# Linewidth of depletion-based optical writing

**Lecturer:** We write a line in a model resist with a spot at 405 nm and narrow it with light at 532 nm that vanishes at the spot's centre. Conventions first. The resist surface is the $xy$ plane, with $r^2=x^2+y^2$. Intensity means $I=\tfrac12 n\varepsilon_0c|\mathbf E|^2$, with $\mathbf E$ the complex field amplitude and $n$ the refractive index. FWHM is the full width at half the central value.

**Student:** I object already. Both colours diffract. How can a dark centre made of diffracting light give a line narrower than the light itself?

**Lecturer:** Hold that objection until Problem 3. First we need the law by which the second colour cancels the first.

## Problem 1: How much survives?

*A short writing pulse leaves $N_0$ excited molecules per volume. A rectangular depletion pulse of intensity $I$, duration $\tau$ and wavelength $\lambda_d$ follows. It returns excited molecules to the ground state with cross-section $\sigma$. Other decay has rate $k$. Molecules still excited at the end of the pulse can start the resist reaction. Find the surviving fraction and its intensity scale.*

**Lecturer:** Count events per molecule and time. The photon flux is $I\lambda_d/(hc)$, so the depletion rate is $\sigma I\lambda_d/(hc)$. Then

$$\frac{dN}{dt}=-\left(\frac{\sigma I\lambda_d}{hc}+k\right)N .$$

**Student:** A depleted molecule might be excited again, or the depletion light might write by itself.

**Lecturer:** The model excludes both by premise: the depletion light excites no ground-state molecule. With constant $I$ during the pulse, integration gives

$$N(\tau)=N_0\,e^{-k\tau}\,e^{-I/I_s},\qquad I_s=\frac{hc}{\lambda_d\,\sigma\,\tau}.$$

**Student:** So $I_s$ is where half of them are gone?

**Lecturer:** No. At $I=I_s$ the depletion factor is $1/e$. The half-value intensity is $I_{1/2}=I_s\ln2$. Mixing the two would put a wrong $\ln 2$ into the linewidth.

**Student:** And the factor $e^{-k\tau}$?

**Lecturer:** It is the same at every position, so it scales the dose and leaves its shape alone.

## Problem 2: How steep is the dark centre?

*Two depletion beams lie in the $xz$ plane, tilted by $\pm\theta$ from the $z$ axis, polarised along $y$, with equal amplitudes $E_1$ and opposite phases at $x=0$. A second such pair lies in the $yz$ plane, polarised along $x$, with opposite phases at $y=0$. Find the intensity near the origin.*

**Lecturer:** The transverse wave number of each beam is $b=2\pi n\sin\theta/\lambda_d=2\pi\,\mathrm{NA}/\lambda_d$, where $\mathrm{NA}=n\sin\theta$ and $\lambda_d$ is the vacuum wavelength. Apart from a common phase factor, the first pair gives

$$E_y=E_1\left(e^{ibx}-e^{-ibx}\right)=2iE_1\sin(bx).$$

**Student:** Four coherent beams interfere with one another. You can't add the two pairs' intensities.

**Lecturer:** Here we can, because the pairs are polarised at right angles: $|\mathbf E|^2=|E_x|^2+|E_y|^2$ has no cross term. With $I_1$ the intensity of one beam,

$$I=I_m\left[\sin^2(bx)+\sin^2(by)\right],\qquad I_m=4I_1 .$$

To second order in $bx$ and $by$,

$$I=I_m b^2 r^2 .$$

**Student:** Then $I_m$ isn't the maximum of the pattern. Where both sines are $\pm1$, I get $2I_m$.

**Lecturer:** Correct. $I_m$ is the maximum of one standing wave, and also the maximum along the $x$ axis. Had we named $2I_m$ the maximum, $b^2$ would have to be halved. The curvature at the node fixes the product $I_mb^2$, and that product enters the width.

## Problem 3: How wide is the surviving spot?

*The writing pulse excites molecules in proportion to its intensity, a Gaussian of FWHM $d_0$. The depletion pattern is $I=I_mb^2r^2$, centred on it. Find the FWHM $d$ of the surviving excitation.*

**Lecturer:** A Gaussian of FWHM $d_0$ is $\exp(-4\ln2\,r^2/d_0^2)$: at $r=d_0/2$ the exponent is $-\ln2$. Multiply by the survival factor of Problem 1:

$$P(r)=\exp\left[-\left(\frac{4\ln2}{d_0^2}+\frac{b^2I_m}{I_s}\right)r^2\right].$$

This is a Gaussian again. Setting its bracket equal to $4\ln2/d^2$ gives

$$\boxed{\,d=\frac{d_0}{\sqrt{1+\dfrac{b^2d_0^2}{4\ln2}\,\dfrac{I_m}{I_s}}}\,}$$

**Student:** If someone hands me the half-value intensity instead?

**Lecturer:** Insert $I_s=I_{1/2}/\ln2$. The logarithm cancels, and the second term under the root becomes $b^2d_0^2I_m/(4I_{1/2})$.

**Student:** Now my objection. The optics passes transverse wave numbers up to a limit. Where does the fine detail come from?

**Lecturer:** From the exponential, which acts in the resist. Take one standing wave and write $S=I_m/I_s$. Since $\sin^2(bx)=\tfrac12[1-\cos(2bx)]$, the intensity contains a constant and the wave number $2b$. The survival factor is

$$e^{-S\sin^2(bx)}=e^{-S/2}\left[\mathcal I_0(S/2)+2\sum_{m=1}^{\infty}\mathcal I_m(S/2)\cos(2mbx)\right],$$

with $\mathcal I_m$ the modified Bessel functions. For $S>0$ every harmonic $2mb$ has a nonzero coefficient. The light field obeys its limit; the stored excitation is a nonlinear function of that field.

**Student:** So double the depletion intensity and the line is half as wide?

**Lecturer:** Check it. Let $K=b^2d_0^2/(4\ln2)$, so that $d=d_0/\sqrt{1+KS}$. Half the width requires $1+KS'=4(1+KS)$, hence

$$S'=4S+\frac3K .$$

Halving costs more than a factor of four. The form $1/d^2=1/d_0^2+b^2S/(4\ln2)$ also shows that

$$d<\frac{2}{b}\sqrt{\frac{\ln2}{S}},$$

a bound in which the writing spot doesn't appear.

## Problem 4: From a spot to a line

*Pulse pairs are placed along $y$ at pitch $p$. Each finds the resist with no depletion left over from earlier pairs, and their doses add. The resist develops wherever the total dose exceeds $Q_t$. Find the line's width.*

**Student:** Adding overlapping spots must broaden the line.

**Lecturer:** It doesn't, because a Gaussian of $r^2$ factorises:

$$Q(x,y)\propto e^{-4\ln2\,x^2/d^2}\sum_j e^{-4\ln2\,(y-jp)^2/d^2}.$$

The sum depends on $y$ alone. Across the line, at any $y$, the dose has FWHM $d$.

**Student:** But its height ripples along the line, and so will the edge.

**Lecturer:** Take $p=d/2$. At a pulse position the sum over $j$ is 2.12894, and midway between two positions it is 2.12893. Replacing the sum by an integral gives

$$\frac1p\int_{-\infty}^{\infty}e^{-4\ln2\,y^2/d^2}\,dy=\frac dp\sqrt{\frac{\pi}{4\ln2}},$$

which is 2.12893. We use this integral, so the centre dose $Q_0$ is uniform along the line. The edge lies where $Q_0\exp(-4\ln2\,x^2/d^2)=Q_t$, and the developed width is

$$w=d\sqrt{\frac{\ln(Q_0/Q_t)}{\ln2}},\qquad Q_0>Q_t .$$

For $Q_0=2Q_t$ the developed width equals $d$.

**Student:** Then I don't need the second colour. I lower $Q_0$ towards $Q_t$, and $w$ goes to zero.

**Lecturer:** Differentiate before you switch it off:

$$\frac{d\ln w}{d\ln Q_0}=\frac{1}{2\ln(Q_0/Q_t)} .$$

This grows without bound as $Q_0\to Q_t$. We'll put a number on it at the end.

**Student:** What does depletion cost in dose?

**Lecturer:** At fixed pitch and pulse energy the integral is proportional to $d$. The centre dose therefore falls by the factor $d/d_0$, and the writing pulse energy must rise by $d_0/d$ to restore it.

## Problem 5: The writing spot

*A scalar writing field of vacuum wavelength $\lambda_w$ has transverse wave numbers that fill the disk from 0 to $\kappa=2\pi\,\mathrm{NA}/\lambda_w$ uniformly and in phase. Find the FWHM of its intensity. Then find $K$ when the depletion beams use the same NA.*

**Lecturer:** Summing plane waves over the disk's angles gives a Bessel function $J_0$, and the radial integral gives

$$U(r)\propto\int_0^\kappa J_0(qr)\,q\,dq=\frac{\kappa J_1(\kappa r)}{r}.$$

With $v=\kappa r$, the intensity relative to the centre is $[2J_1(v)/v]^2$. Its first half-value is at $v_h=$ 1.6163. Therefore

$$d_0=\frac{2v_h}{\kappa}=\frac{v_h\lambda_w}{\pi\,\mathrm{NA}} .$$

**Student:** That isn't a Gaussian.

**Lecturer:** No. We replace it by the Gaussian of equal FWHM, and that replacement is a premise of the final numbers. Now insert $b=2\pi\,\mathrm{NA}/\lambda_d$:

$$K=\frac{b^2d_0^2}{4\ln2}=\frac{v_h^2}{\ln2}\left(\frac{\lambda_w}{\lambda_d}\right)^2 .$$

**Student:** The aperture has dropped out. Does that mean a better lens is useless?

**Lecturer:** It has dropped out of the narrowing factor $d/d_0$ at fixed $S$. It remains in $d_0$, which is inversely proportional to NA, so $d$ is too.

## Problem 6: Writing at 405 nm, depleting at 532 nm

*Both colours use an assumed NA of 0.8. The model resist has an assumed depletion cross-section of 0.01 nm² and an assumed pulse duration of 0.2 ns. Find the linewidth for assumed ratios $S=I_m/I_s$ of 5, 20 and 50. Test the quadratic node, and find the intensity and the dose cost at the largest ratio.*

**Lecturer:** Begin with the lengths. Problem 5 gives $d_0=$ 260 nm, Problem 2 gives $b=$ 0.00945 nm⁻¹, and together they give $K=$ 2.18. The boxed formula then supplies the second column here:

| $S$ | $d$, quadratic node (nm) | FWHM, full sine (nm) | excess (%) |
|---|---|---|---|
| 5 | 75.4 | 77.0 | 2.05 |
| 20 | 39.0 | 39.2 | 0.560 |
| 50 | 24.8 | 24.9 | 0.228 |

**Student:** Where does the third column come from?

**Lecturer:** From the standing waves without expansion. The factors in $x$ and $y$ still separate, so the profile across the line is

$$g(x)=\exp\left[-\frac{4\ln2\,x^2}{d_0^2}-S\sin^2(bx)\right],$$

and we solve $g=\tfrac12$ numerically.

**Student:** Why is the full-sine width larger in every row?

**Lecturer:** For $x>0$, $\sin^2(bx)<(bx)^2$. At $x=d/2$ the true depletion is therefore weaker than the quadratic law says, the dose is still above half, and the half-value lies farther out.

**Student:** But the sine has more zeros. You'll print ghost lines at the neighbouring nodes.

**Lecturer:** Not with $Q_0=2Q_t$. Depletion can't raise the dose above the writing Gaussian, and that Gaussian is below half for $|x|>d_0/2$. Inside this range $\sin^2(bx)$ rises with $|x|$, because $d_0/2=$ 130 nm is less than the quarter period $\lambda_d/(4\,\mathrm{NA})=$ 166 nm. So there is one half-value on each side and one developed line. At the first side node the dose is 1.09 percent of the central dose.

**Student:** And the light this takes?

**Lecturer:** Problem 1 gives $I_s=$ 1.87 × 10⁷ W/cm². At $S=$ 50 we need $I_m=$ 9.33 × 10⁸ W/cm², a quarter of it from each beam. Halving this linewidth within the quadratic law would take $S'=4S+3/K=$ 201.

The boxed width $d$ lies below both the undepleted width $d_0$ and the bound $(2/b)\sqrt{\ln2/S}$, here plotted against $S$ with the two wavelengths and the NA of 0.8 held fixed. It stays near $d_0$ at small $S$ and approaches the bound at large $S$. The two limits cross at $S=1/K=$ 0.458, and from there on depletion, more than the writing spot, sets the width.

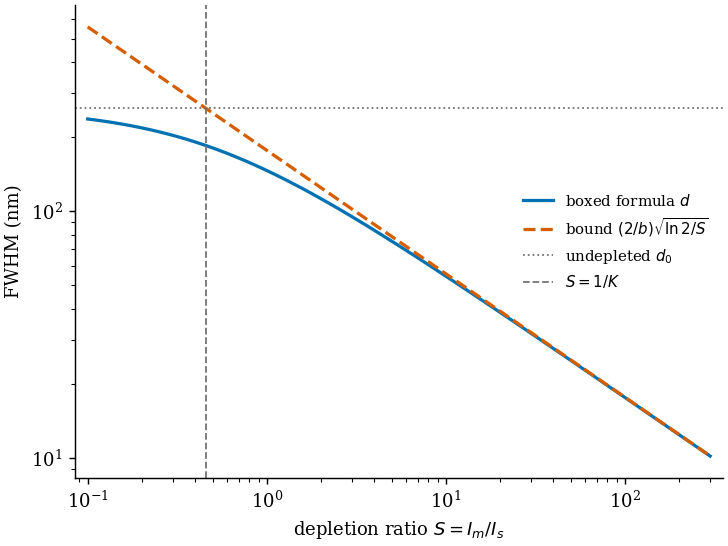

**Student:** Suppose the node isn't perfectly dark.

**Lecturer:** Add a uniform residue $\eta I_m$, with an assumed $\eta$ of 0.01. It multiplies the dose everywhere by $e^{-\eta S}$, here 0.607, and leaves the width unchanged. Including the factor from Problem 4, the writing pulse energy must rise by

$$\frac{d_0}{d}\,e^{\eta S},$$

which is a factor of 17.3 over the undepleted line at the same pitch and centre dose.

**Student:** That's expensive. My underdosed line without depletion would have the same width.

**Lecturer:** Then here is the promised number. To develop the width $d$ from a spot of FWHM $d_0$ you need $Q_0/Q_t=2^{(d/d_0)^2}$, which is 1.0063. If the dose falls by 0.627 percent, $Q_0$ reaches $Q_t$ and your line vanishes. The same fractional fall narrows the depleted line, set at $Q_0=2Q_t$, by 0.455 percent.

**Student:** So the second colour pays for tolerance to dose errors as well as for width.

**Lecturer:** In this model, yes. For 405 nm writing with 532 nm depletion at $S=$ 50, the boxed formula takes the linewidth from 260 nm to 24.8 nm.